Decay of the Fermi–Dirac density matrix: the Bernstein-ellipse bound

1. Setting and statement

Let H₀ be a Hermitian N × N Hamiltonian in an orthonormal basis, with all eigenvalues in [E_c − D, E_c + D]. Here E_c is the band centre and D the half width of the spectrum. The scaled Hamiltonian H = (H₀ − E_c I)/D, with I the identity, has its eigenvalues x in [−1, 1]. The matrix f(H) has the eigenvectors of H and the eigenvalues f(x). Orbitals are labelled p and q, and i is the imaginary unit. The norm ‖A‖ is the spectral norm, so |A_pq| ≤ ‖A‖.

Locality. For a pair p, q let n be a non-negative integer such that

  (H^k)_pq = 0 for 0 ≤ k < n.   (1)

An element of H^k is a sum over chains of k elements of H leading from p to q, so the smallest number of hops between the two orbitals serves as n. If H has half bandwidth w, meaning H_pq = 0 for |p − q| > w, each hop changes the index by at most w. Then (1) holds with n equal to |p − q|/w rounded up to an integer.

Ellipses. Consider the map

  z = (u + 1/u)/2.   (2)

For χ > 1 it sends the circle u = χe^(iθ) to

  z = cosh(ln χ) cos θ + i sinh(ln χ) sin θ.

This is the Bernstein ellipse Γ_χ, with foci ±1 and semi-axes that add up to χ. The circle |u| = 1/χ has the same image, and the unit circle goes to [−1, 1]. The annulus 1/χ ≤ |u| ≤ χ therefore covers the ellipse and its interior.

The bound. Let f be analytic on and inside Γ_χ, and let M(χ) be the maximum of |f| on Γ_χ. Then

  |f(H)_pq| ≤ C χ^(−n), with C = 2M(χ) χ/(χ − 1).   (3)

For a banded matrix n ≥ |p − q|/w, so

  |f(H)_pq| ≤ 2M(χ) [χ/(χ − 1)] χ^(−|p − q|/w).   (4)

For n = 0 the maximum modulus principle gives |f(H)_pq| ≤ ‖f(H)‖ ≤ M(χ) < C. Both derivations can therefore take n ≥ 1.

The Fermi–Dirac case. At chemical potential μ and electronic temperature T > 0, the density matrix per spin is ρ = f(H), with

  f(z) = 1/(1 + exp[β(z − m)]), β = D/(k_B T), m = (μ − E_c)/D.   (5)

The denominator vanishes at z = m + i(2ℓ + 1)δ, where ℓ is any integer and δ = π/β = πk_B T/D. The poles nearest the real axis lie at the energies μ ± iπk_B T. They restrict (3) to χ < χ_max, and for μ at the band centre

  ln χ_max = asinh(πk_B T/D).   (6)

Sections 2 and 3 each derive (3) and (6).

2. Route A: Chebyshev expansion of the function

Step A1: a Laurent series. Put g(u) = f((u + 1/u)/2). This function is analytic on the annulus 1/χ ≤ |u| ≤ χ, so it has a Laurent series there:

  g(u) = Σ c_k u^k, c_k = (1/2πi) ∮ g(u) u^(−k−1) du,

where k runs over all integers. Since g(u) = g(1/u), the coefficients obey c_(−k) = c_k.

Step A2: the size of the coefficients. Take the integral on |u| = χ. The path has length 2πχ, and on it |g| ≤ M(χ). Hence

  |c_k| ≤ M(χ) χ^(−k) for k ≥ 0.   (7)

Step A3: back to the interval. On the unit circle u = e^(iφ) and z = cos φ. The terms k and −k combine to 2c_k cos kφ. The Chebyshev polynomials are defined by T_k(cos φ) = cos kφ. They obey T₀ = 1, T₁ = x and T_(k+1) = 2xT_k − T_(k−1), so T_k has degree k. By (7) the series converges uniformly on [−1, 1], and applying it to each eigenvalue gives

  f(H) = c₀I + 2 Σ_(k≥1) c_k T_k(H).

The eigenvalues of T_k(H) are cosines and the matrix is Hermitian, so ‖T_k(H)‖ ≤ 1.

Step A4: the tail. Let S_n be the part of the series with k < n, a polynomial of degree at most n − 1. The remainder is bounded by a geometric series:

  ‖f(H) − S_n(H)‖ ≤ 2M(χ) Σ_(k≥n) χ^(−k) = 2M(χ) χ^(−n)/(1 − 1/χ) = C χ^(−n).   (8)

By (1) the element S_n(H)_pq is zero. Thus f(H)_pq equals the corresponding element of the remainder, which cannot exceed the norm in (8). This proves (3).

Step A5: the largest annulus. For the function (5) with m = 0, the poles are at z = iy with y = (2ℓ + 1)δ. By (2) the poles of g solve u² − 2iyu + 1 = 0, so

  u = i[y ± √(1 + y²)].

Their moduli are √(1 + y²) ± |y| = exp(±asinh|y|). The smallest |y| is δ. The annulus is therefore free of poles when ln χ < asinh δ, and it contains a pole otherwise. This proves (6).

3. Route B: contour integral and positivity of the Green function

Step B1: the contour integral. Let G(z) = (zI − H)⁻¹. The ellipse encloses all eigenvalues of H, so Cauchy's formula gives

  f(H) = (1/2πi) ∮ f(z) G(z) dz,

taken anticlockwise on Γ_χ. Parametrise the path by (2) with u = e^(−iθ)/χ. Then dz = (i/2)(1/u − u) dθ. Define

  F(u) = ½(1/u − u) G(z) = (1 − u²) [(1 + u²)I − 2uH]⁻¹.

The integral becomes

  f(H) = (1/2π) ∫₀^(2π) f(z) F(u) dθ.   (9)

It remains to bound F_pq inside the unit disc, a problem that does not involve f.

Step B2: a zero of high order. For an eigenvalue x = cos φ we have 1 − 2ux + u² = (1 − ue^(iφ))(1 − ue^(−iφ)), which has no zero for |u| < 1. So F is analytic in the open unit disc, with F(0) = I. For |z| > 1 the Neumann series is G(z) = Σ_(k≥0) H^k z^(−k−1). By (1), G_pq is of order z^(−n−1) at large z. Since 1/z = 2u/(1 + u²), it is of order u^(n+1) at small u. The factor ½(1/u − u) removes one power, so F_pq(u)/u^n is analytic in the disc.

Step B3: positivity. The eigenvalue of F that belongs to x = cos φ splits into partial fractions:

  (1 − u²)/(1 − 2u cos φ + u²) = ½[h(ue^(iφ)) + h(ue^(−iφ))], h(ζ) = (1 + ζ)/(1 − ζ).

For |ζ| < 1 the real part Re h = (1 − |ζ|²)/|1 − ζ|² is positive. The eigenvectors of H are orthonormal, so the Hermitian matrix P = (F + F†)/2 has the real parts of the eigenvalues of F as its eigenvalues. It is therefore positive definite, and

  |P_pq| ≤ √(P_pp P_qq) ≤ (P_pp + P_qq)/2.

Write ⟨…⟩ for the average over t on the circle v = re^(it), with r < 1. The mean value theorem gives ⟨F(v)⟩ = F(0) = I, so ⟨P(v)⟩ = I. It follows that

  ⟨|P_pq(v)|⟩ ≤ 1.   (10)

Step B4: recovering F from P. For |u| < r, Cauchy's formula applied to F_pq(u)/u^n reads

  F_pq(u) = ⟨F_pq(v) K⟩, K = (u/v)^n/(1 − u/v).

As a function of t, the kernel K contains the harmonics e^(−ikt) with k ≥ n ≥ 1. The element (F†)_pq is the complex conjugate of the analytic function F_qp, so it contains the harmonics e^(−ikt) with k ≥ 0. Their product has no constant term, and ⟨(F†)_pq K⟩ = 0. Adding this zero gives

  F_pq(u) = 2⟨P_pq(v) K⟩.

Now use (10) with |K| ≤ (|u|/r)^n/(1 − |u|/r), and let r tend to 1:

  |F_pq(u)| ≤ 2|u|^n/(1 − |u|).   (11)

On the path of (9), |u| = 1/χ and |f| ≤ M(χ). Hence |f(H)_pq| ≤ 2M(χ) χ^(−n)/(1 − 1/χ), which is (3).

Step B5: the largest contour. The poles of (5) must stay outside the contour. The ellipse Γ_χ is the set on which |z − 1| + |z + 1| = 2 cosh(ln χ). At fixed real part this sum grows with |Im z|, so an expanding ellipse first meets the poles m ± iδ. For any real μ, therefore,

  cosh(ln χ_max) = ½[√((1 − m)² + δ²) + √((1 + m)² + δ²)].   (12)

At m = 0 the right side is √(1 + δ²), so sinh(ln χ_max) = δ, which is (6). The right side is even and convex in m, so the band centre gives the smallest χ_max.

4. The constant, and how sharp the bound is

To evaluate C, choose the ellipse by sinh(ln χ) = ηδ with 1/2 ≤ η < 1. Write β(z − m) = s + iy with s and y real. On and inside the ellipse |y| ≤ πη, and

  |1 + e^(s+iy)|² = (e^s + cos y)² + sin²y.

This is at least 1 where cos y ≥ 0. Elsewhere π/2 < |y| ≤ πη, and it is at least sin²(πη). For every real μ we thus have

  M(χ) ≤ 1/sin(πη).   (13)

For m = 0 the top of the ellipse, z = iηδ, has |f| = 1/[2 cos(πη/2)], which diverges as η tends to 1. The rate ln χ_max can be approached, but C then grows without limit.

The factor 2 in (3) cannot be lowered. Take two orbitals with zero diagonal elements, H₁₂ = H₂₁ = 1 and f(z) = z. Then n = 1, f(H)₁₂ = 1 and M(χ) = (χ + 1/χ)/2. The bound is (χ² + 1)/[χ(χ − 1)], which tends to 1 at large χ.

The rate cannot be raised under these premises either. Take a ring of N sites with H = 1/2 between neighbours and zero elsewhere. Its eigenvalues are cos κ, with κ a multiple of 2π/N. The element of f(H) between sites n apart is (1/N) Σ f(cos κ) e^(iκn), which tends to c_n for large N. Since g has a pole on |u| = χ_max, the Cauchy–Hadamard theorem gives lim sup |c_n|^(1/n) = 1/χ_max.

5. An sp³ model of silicon at 3000 K

Take an orthogonal tight-binding model on the diamond lattice, with one s and three p orbitals per atom and hopping between nearest neighbours. We assume a half width D = 10 eV and a bond length d = 0.24 nm; the numbers below belong to this model. In (1) we take n as the number of bonds on the shortest path between the two atoms. Atoms a distance R apart have n ≥ R/d, so |ρ_pq| ≤ C exp(−R ln χ/d).

At T = 3000 K, k_B T = 0.2585 eV and δ = 0.08122. With μ at the band centre, (6) gives ln χ_max = 0.08113. The decay length of the bound then approaches 12.3 bonds, or 2.96 nm. For an assumed offset μ − E_c = 3 eV, (12) gives ln χ_max = 0.08501.

For the ring of section 4 with the same β and m = 0, numerical integration gives ½ ln|c_n/c_(n+2)| = 0.08114 at n = 61, in agreement with (6).

The table uses (13) in place of M(χ), so it holds for every μ. Its last column is the smallest n for which C χ^(−n) falls below the tolerance 0.001.

  η | bound on M | ln χ | C | n
  0.5 | 1 | 0.0406 | 50.3 | 267
  0.75 | 1.41 | 0.0609 | 47.9 | 178
  0.9 | 3.24 | 0.0730 | 91.9 | 157
  0.99 | 31.8 | 0.0803 | 825 | 170

Of these four ellipses the third gives the smallest n. It guarantees that elements between atoms at least 37.7 nm apart lie below the tolerance, whatever the size of the crystal.

The choice of the ellipse in (13) trades the rate against the constant, as the plot of C χ^(−n) for the four ellipses at T = 3000 K and D = 10 eV shows. A larger η gives a steeper line, but for η = 0.99 the constant is so large that the line reaches the tolerance later than that for η = 0.9. The elements |c_n| of the ring of section 4, drawn through odd n for the same β and m = 0, lie below all four bounds and decay at large n with the limiting rate ln χ_max = 0.08113.

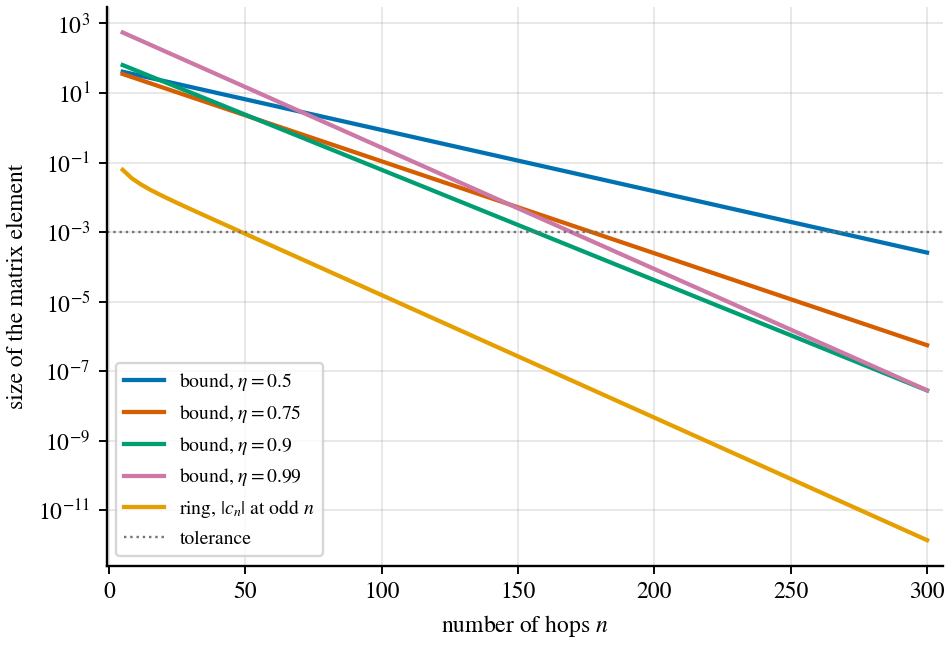

6. What each route assumes

Both routes assume a Hermitian matrix in an orthonormal basis, a spectrum inside [−1, 1] after scaling, the locality condition (1), and analyticity of f on and inside Γ_χ. For the Fermi–Dirac function the last premise requires T > 0 and χ < χ_max. Neither route assumes a band gap, periodicity or a particular dimension. The constants are independent of N provided that one value of D bounds the spectrum at every size.

Route A uses analyticity to bound the coefficients in (7). It uses Hermiticity and the spectral interval to obtain ‖T_k(H)‖ ≤ 1. Locality enters last, to remove the terms of degree below n. The norm estimate (8) therefore holds without any locality. If the number of non-zero elements per row of H is also bounded independently of N, the same is true of each T_k(H) with k < n. The recurrence then builds S_n(H) in a number of operations proportional to N, at fixed T, D and tolerance.

Route B uses analyticity to write the contour integral (9). It uses Hermiticity and the spectral interval to make F analytic and P positive definite in the disc. Locality fixes the order of the zero of F_pq at the origin. No approximation to f is constructed, and (11) bounds the Green function itself at every z outside [−1, 1]:

  |G_pq(z)| ≤ 4|u|^(n+1)/[|1 − u²| (1 − |u|)],

where n ≥ 1 and u is the solution of (2) with |u| < 1.

The two constants agree because of an identity that neither derivation uses. Inserting h(ζ) = 1 + 2 Σ_(k≥1) ζ^k into the partial fractions of step B3 gives F(u) = I + 2 Σ_(k≥1) u^k T_k(H). The Taylor coefficients of the function bounded in route B are thus, up to the factor 2, the matrices bounded one by one in route A.